\section*{Appendix: A false saturation match in zirconium amide dosing}

\subsection*{Problem}

An oxide film is grown on a flat wafer by atomic layer deposition in a hot-wall reactor. Each cycle consists of a dose of the zirconium amide $\mathrm{Zr[N(CH_3)_2]_4}$, a purge, an oxidant dose and a second purge. Gas, walls and wafer share the temperature $T=520\,\mathrm{K}$. The amide has the molecular mass $m=267.5\,\mathrm{amu}$ and is treated as an ideal gas with a Maxwell velocity distribution. Its partial pressure at the wafer is held at $p=0.5\,\mathrm{Pa}$ throughout a dose of duration $t$ and is zero during the rest of the cycle.

The surface is described by the following model. Its four parameters are assumed, and the numerical results belong to the model, not to the real precursor or oxide.
\begin{enumerate}
\item Each cycle starts with an assumed density $n_s=2.5\,\mathrm{nm^{-2}}$ of empty sites. A site binds one zirconium atom irreversibly. The occupied fraction of the sites is the coverage $\theta$, and saturation means $\theta=1$.
\item An incident molecule chemisorbs with probability $s_0(1-\theta)$, with an assumed $s_0=0.002$.
\item In a parallel, parasitic channel, an incident molecule decomposes and deposits its zirconium atom with an assumed probability $s_p=0.0001$. This probability is independent of $\theta$, and the deposit neither blocks nor creates sites.
\item The oxidant converts all zirconium from both channels into oxide, with an assumed film volume $v=0.04\,\mathrm{nm^3}$ per zirconium atom, and restores the $n_s$ empty sites per unit area.
\end{enumerate}
The growth per cycle $G(t)$ is the thickness added in one cycle. The ideal growth per cycle $G_s$ is the thickness that a saturated surface yields without the parasitic channel. The dose time is tuned by lengthening it until $G$ equals $G_s$.

\begin{enumerate}
\item[(a)] Derive $G(t)$ and evaluate its three constants.
\item[(b)] Find the dose time $t_*$ at which $G=G_s$.
\item[(c)] Find the coverage, the parasitic share of the growth and the slope of $G(t)$ at $t_*$. Decide whether a higher pressure improves the coverage at the match.
\item[(d)] A match is accepted when $|G-G_s|\le\varepsilon G_s$, with $\varepsilon=0.02$. Find the accepted dose times and their coverages.
\item[(e)] A specification demands an empty fraction of at most $\eta=0.01$ and a parasitic thickness per cycle of at most $\eta G_s$. Find the largest $s_p$ for which some dose time meets both demands.
\item[(f)] A second process obeys the same growth law with unknown constants. For doses $t_0$, $2t_0$ and $3t_0$, with $t_0=0.6\,\mathrm{s}$, the made-up readings are $G_1=0.100\,\mathrm{nm}$, $G_2=0.136\,\mathrm{nm}$ and $G_3=0.159\,\mathrm{nm}$, taken as free of error. Find the constants and the coverage reached at $t_0$.
\end{enumerate}
The physical constants needed are $k_B=1.381 \times 10^{-23}\,\mathrm{J\,K^{-1}}$ and $1\,\mathrm{amu}=1.661 \times 10^{-27}\,\mathrm{kg}$.

\subsection*{Solution}

\subsubsection*{(a) The growth law}

The number density of the amide is $p/(k_BT)$. The flux $J$ onto the wafer is this density times the Maxwell average of the normal velocity $u$, taken over the molecules that move toward the surface:
\begin{equation}
J=\frac{p}{k_BT}\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/(2k_BT)}\,du
=\frac{p}{\sqrt{2\pi mk_BT}} .
\label{eq:flux}
\end{equation}
Since $\sqrt{\mathrm{kg\,J}}=\mathrm{kg\,m\,s^{-1}}$ and $\mathrm{Pa}=\mathrm{kg\,m^{-1}\,s^{-2}}$, the flux has the unit $\mathrm{m^{-2}\,s^{-1}}$. With the data,
\begin{equation}
\begin{aligned}
J&=\frac{0.5\,\mathrm{Pa}}{\sqrt{2\pi\,(4.442 \times 10^{-25}\,\mathrm{kg})(7.179 \times 10^{-21}\,\mathrm{J})}}\\
&=3.532 \times 10^{21}\,\mathrm{m^{-2}\,s^{-1}}
=3532\,\mathrm{nm^{-2}\,s^{-1}} .
\end{aligned}
\end{equation}

Premises 1 and 2 give the site balance during the dose,
\begin{equation}
n_s\frac{d\theta}{dt}=s_0J\,(1-\theta),\qquad \theta(0)=0 .
\end{equation}
Separating the variables gives $-\ln(1-\theta)=s_0Jt/n_s$, or
\begin{equation}
\theta(t)=1-e^{-t/\tau},\qquad \tau=\frac{n_s}{s_0J} .
\label{eq:theta}
\end{equation}
By the end of the dose, chemisorption has bound $n_s\theta(t)$ zirconium atoms per unit area. By premise 3 the parasitic channel has added $s_pJt$ atoms per unit area. Each atom contributes the volume $v$ by premise 4, so the thickness per cycle is
\begin{equation}
G(t)=G_s\left(1-e^{-t/\tau}\right)+rt,\qquad G_s=vn_s,\qquad r=vs_pJ .
\label{eq:growth}
\end{equation}
The ideal growth per cycle, the saturation time constant and the parasitic growth rate are
\begin{equation}
\begin{aligned}
G_s&=(0.04\,\mathrm{nm^3})(2.5\,\mathrm{nm^{-2}})=0.100\,\mathrm{nm},\\
\tau&=\frac{2.5\,\mathrm{nm^{-2}}}{(0.002)(3532\,\mathrm{nm^{-2}\,s^{-1}})}=0.3539\,\mathrm{s},\\
r&=(0.04\,\mathrm{nm^3})(0.0001)(3532\,\mathrm{nm^{-2}\,s^{-1}})=0.01413\,\mathrm{nm\,s^{-1}} .
\end{aligned}
\end{equation}

\subsubsection*{(b) The matching dose}

By Eq.~\eqref{eq:growth}, the departure from the ideal value is the parasitic thickness minus the thickness missing from the unfilled sites:
\begin{equation}
G(t)-G_s=rt-G_se^{-t/\tau} .
\label{eq:departure}
\end{equation}
For $r=0$ this difference is negative at every finite $t$. For $r>0$ it starts at $-G_s$, has the positive derivative $r+(G_s/\tau)e^{-t/\tau}$ and grows without bound. It therefore has a single zero $t_*$, at a finite positive time.

We introduce the reduced dose $x$ and the ratio $\Lambda$ of the initial chemisorption growth rate $G_s/\tau$ to the parasitic rate,
\begin{equation}
x=\frac{t}{\tau},\qquad \Lambda=\frac{G_s}{r\tau}=\frac{s_0}{s_p} .
\label{eq:Lambda}
\end{equation}
The last form follows by inserting $G_s$, $r$ and $\tau$ from Eqs.~\eqref{eq:theta} and \eqref{eq:growth}, whereupon $v$, $n_s$ and $J$ cancel. Equation~\eqref{eq:departure} becomes
\begin{equation}
\frac{G-G_s}{G_s}=\frac{x}{\Lambda}-e^{-x},
\label{eq:reduced}
\end{equation}
which vanishes when $xe^{x}=\Lambda$. The principal branch of the Lambert function, $W(z)$, is for $z>0$ the positive solution of $We^{W}=z$. Because $We^{W}$ rises monotonically from zero to infinity for $W\ge0$, this solution is unique and increases with $z$. Hence
\begin{equation}
t_*=\tau\,W\!\left(\frac{G_s}{r\tau}\right)=\tau w,\qquad w\equiv W(\Lambda).
\label{eq:match}
\end{equation}
The data give $\Lambda=20$ and $w=2.205$, so that
\begin{equation}
t_*=(0.3539\,\mathrm{s})(2.205)=0.780\,\mathrm{s} .
\end{equation}

\subsubsection*{(c) The state of the surface at the match}

At $x=w$ the two terms on the right of Eq.~\eqref{eq:reduced} are equal. The second is the empty fraction of the sites, and the first is the parasitic thickness divided by $G_s=G(t_*)$. With $\theta_*=\theta(t_*)$,
\begin{equation}
1-\theta_*=e^{-w}=\frac{w}{\Lambda}=\frac{rt_*}{G_s} .
\label{eq:deficit}
\end{equation}
This quantity is positive for every finite $\Lambda$, so the match occurs on an unsaturated surface. The fraction of sites left empty equals the fraction of the film that comes from decomposition. Here the coverage is $\theta_*=89.0\,\%$ and the parasitic share is $11.0\,\%$. The ideal value is made up as
\begin{equation}
G(t_*)=\underbrace{0.0890\,\mathrm{nm}}_{G_s\theta_*}
+\underbrace{0.0110\,\mathrm{nm}}_{rt_*}
=0.1000\,\mathrm{nm} .
\end{equation}

The slope follows from Eq.~\eqref{eq:growth} and from $(G_s/\tau)e^{-w}=r\Lambda e^{-w}=rw$:
\begin{equation}
\left.\frac{dG}{dt}\right|_{t_*}=\frac{G_s}{\tau}e^{-w}+r=r\,(1+w)=0.0453\,\mathrm{nm\,s^{-1}} .
\label{eq:slope}
\end{equation}
Chemisorption contributes $rw$ to this slope and decomposition contributes $r$. Since $w>1$ here, chemisorption is still the faster channel when the dose ends. The logarithmic sensitivity to the dose time is
\begin{equation}
S\equiv\left.\frac{d\ln G}{d\ln t}\right|_{t_*}=\frac{rt_*}{G_s}(1+w)=(1+w)\,e^{-w}=0.353 ,
\label{eq:sens}
\end{equation}
whereas a plateau of $G(t)$ would have $S=0$.

The plot below shows $G(t)$ and its two parts, $G_s\theta$ and $rt$, for the constants of part (a), which hold at $p=0.5\,\mathrm{Pa}$ and $T=520\,\mathrm{K}$. The total is still rising as it crosses $G_s$ at $t_*=0.780\,\mathrm{s}$, where chemisorption supplies only $89.0\,\%$ of $G_s$ and decomposition makes up the rest. At longer doses the chemisorbed part levels off at $G_s$, while the total keeps growing with a slope that approaches $r$.

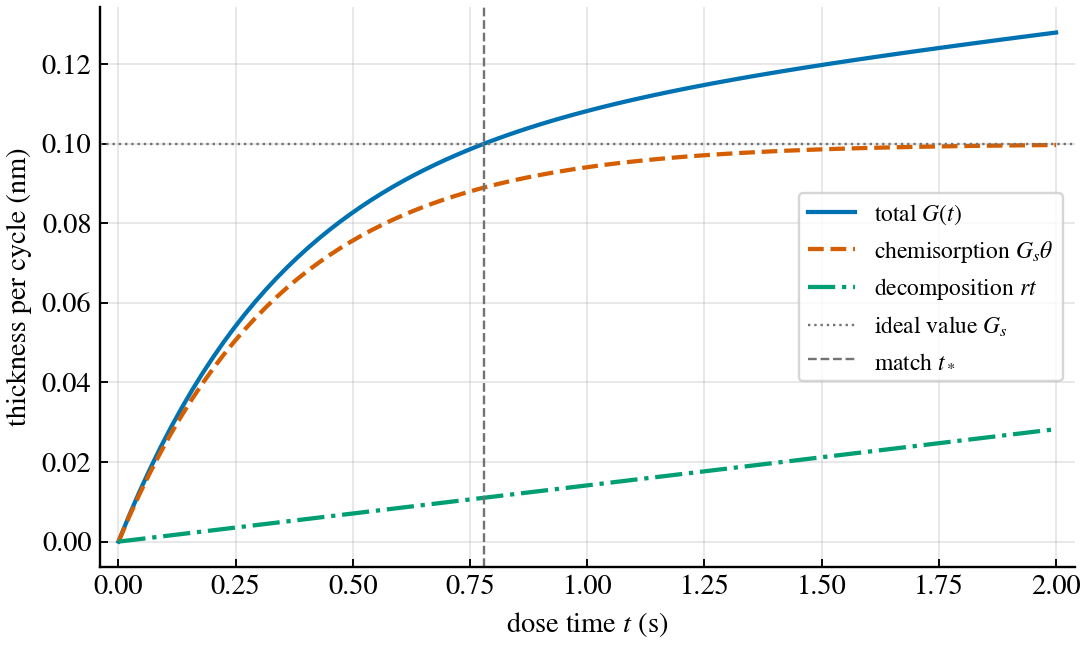

By Eq.~\eqref{eq:Lambda}, $\Lambda$ does not contain the pressure, because both channels are proportional to the flux. Equations~\eqref{eq:flux}, \eqref{eq:theta} and \eqref{eq:match} then fix the exposure at the match,
\begin{equation}
p\,t_*=\frac{n_s\sqrt{2\pi mk_BT}}{s_0}\,W\!\left(\frac{s_0}{s_p}\right)=0.390\,\mathrm{Pa\,s} .
\end{equation}
Doubling the pressure at fixed temperature halves $t_*$ to $0.390\,\mathrm{s}$ and leaves $\theta_*$ and the parasitic share unchanged. In this model a higher pressure does not improve the coverage at the match.

\subsubsection*{(d) The accepted range of doses}

Let $G=(1+\delta)G_s$ with $\delta>-1$. Equation~\eqref{eq:reduced} then reads $x-\Lambda\delta=\Lambda e^{-x}$. The substitution $y=x-\Lambda\delta$ turns it into $ye^{y}=\Lambda e^{-\Lambda\delta}$, whose right side is positive. The dose that produces the relative departure $\delta$ is therefore
\begin{equation}
t_\delta=\tau\left[\Lambda\delta+W\!\left(\Lambda e^{-\Lambda\delta}\right)\right],
\label{eq:window}
\end{equation}
which reduces to Eq.~\eqref{eq:match} at $\delta=0$. Since $G$ increases with $t$, the accepted doses fill the interval between $t_{-\varepsilon}$ and $t_{+\varepsilon}$. With $\Lambda\varepsilon=0.400$,
\begin{equation}
\begin{aligned}
t_{-\varepsilon}&=(0.3539\,\mathrm{s})\,(-0.400+2.485)=0.738\,\mathrm{s},\\
t_{+\varepsilon}&=(0.3539\,\mathrm{s})\,(0.400+1.935)=0.826\,\mathrm{s} .
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:theta}, the coverage runs from $87.6\,\%$ to $90.3\,\%$ across this interval. Every accepted dose thus falls short of the coverage $1-\eta$ demanded in part (e). A tighter tolerance does not remove the shortfall, because the interval contracts onto $t_*$ and the coverage onto $\theta_*$ as $\varepsilon\to0$.

\subsubsection*{(e) Meeting both demands}

The demand on the empty fraction is $e^{-x}\le\eta$, and the demand on the parasitic thickness is $x/\Lambda\le\eta$. Together they require
\begin{equation}
\tau\ln\frac{1}{\eta}\le t\le\eta\Lambda\tau .
\label{eq:spec}
\end{equation}
With the data the lower limit is $1.63\,\mathrm{s}$ and the upper limit is $0.0708\,\mathrm{s}$, so no dose satisfies both. A dose at the lower limit does fill the sites as demanded, but it gives
\begin{equation}
G=G_s\left[1-\eta+\frac{\ln(1/\eta)}{\Lambda}\right]=0.122\,\mathrm{nm},
\end{equation}
which exceeds the ideal value by $22.0\,\%$. The acceptance rule of part (d) would reject this dose.

The interval in Eq.~\eqref{eq:spec} contains a dose when its lower limit does not exceed its upper limit, that is, when
\begin{equation}
\Lambda\ge\Lambda_{\min}=\frac{1}{\eta}\ln\frac{1}{\eta}=460.5 .
\label{eq:Lmin}
\end{equation}
At the given $s_0$, the largest admissible decomposition probability is $s_0/\Lambda_{\min}=4.34 \times 10^{-6}$. The assumed $s_p$ would have to fall by a factor of $23.0$.

The same threshold follows from the matching dose. For $x<w$ the empty fraction $e^{-x}$ exceeds $e^{-w}$, and for $x>w$ the reduced parasitic thickness $x/\Lambda$ exceeds $w/\Lambda=e^{-w}$. Consequently
\begin{equation}
\min_{x\ge0}\,\max\!\left(e^{-x},\frac{x}{\Lambda}\right)=e^{-W(\Lambda)},
\end{equation}
and the minimum is attained at $t_*$. The matching dose makes the larger of the two defects as small as the model permits. The condition $e^{-W(\Lambda)}\le\eta$ is equivalent to $W(\Lambda)\ge\ln(1/\eta)$, and applying the increasing function $W\mapsto We^{W}$ to both sides returns Eq.~\eqref{eq:Lmin}.

The table compares the present case with three other assumed values of $\Lambda$, obtained by changing $s_p$ at fixed $\tau$ and $G_s$. Its entries follow from Eqs.~\eqref{eq:match}, \eqref{eq:deficit} and \eqref{eq:sens}.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\Lambda$ & $w$ & $t_*$ (s) & $1-\theta_*$ (\%) & $S$\\
\hline
$5$ & $1.33$ & $0.470$ & $26.5$ & $0.617$\\
$20$ & $2.21$ & $0.780$ & $11.0$ & $0.353$\\
$100$ & $3.39$ & $1.20$ & $3.39$ & $0.148$\\
$500$ & $4.67$ & $1.65$ & $0.935$ & $0.0530$\\
\hline
\end{tabular}
\end{center}
All four rows have the same growth per cycle, $G(t_*)=G_s$. The last row meets the specification and the first three fail it, so the equality $G=G_s$ does not determine whether the specification is met.

\subsubsection*{(f) Recovering the coverage from three doses}

Put $q=e^{-t_0/\tau}$ and $G_k=G(kt_0)$, with $G_0=0$. Equation~\eqref{eq:growth} gives $G_k=G_s(1-q^k)+krt_0$, so that successive increments are
\begin{equation}
G_k-G_{k-1}=G_s(1-q)\,q^{k-1}+rt_0 .
\end{equation}
The parasitic term is the same in each increment and cancels when neighbouring increments are subtracted:
\begin{equation}
\begin{aligned}
A&\equiv 2G_1-G_2=G_s(1-q)^2,\\
B&\equiv 2G_2-G_1-G_3=G_s\,q\,(1-q)^2 .
\end{aligned}
\label{eq:AB}
\end{equation}
For $0<B<A$ these relations, together with the expression for $G_1$, invert to
\begin{equation}
q=\frac{B}{A},\qquad
\tau=\frac{t_0}{\ln(A/B)},\qquad
G_s=\frac{A}{(1-q)^2},\qquad
r=\frac{G_1-G_s(1-q)}{t_0} .
\label{eq:invert}
\end{equation}
The coverage at the shortest dose, $\theta(t_0)=1-B/A$, thus follows from the three readings without prior knowledge of $G_s$.

The readings of the second process give $A=0.064\,\mathrm{nm}$ and $B=0.013\,\mathrm{nm}$, hence $q=0.2031$. With primes marking the constants of this process,
\begin{equation}
\begin{aligned}
\tau'&=\frac{0.6\,\mathrm{s}}{1.594}=0.376\,\mathrm{s},\\
G_s'&=\frac{0.064\,\mathrm{nm}}{(0.7969)^2}=0.1008\,\mathrm{nm},\\
r'&=\frac{0.100\,\mathrm{nm}-0.08031\,\mathrm{nm}}{0.6\,\mathrm{s}}=0.0328\,\mathrm{nm\,s^{-1}} .
\end{aligned}
\end{equation}
These constants give $\Lambda'=8.16$, and Eq.~\eqref{eq:match} places the false match of the second process at $t_*'=0.609\,\mathrm{s}$. The first reading lies $0.78\,\%$ below $G_s'$ and passes the acceptance rule of part (d). Yet the dose $t_0$ fills $79.7\,\%$ of the sites, and the parasitic channel supplies the share $r't_0/G_1=19.7\,\%$ of the growth.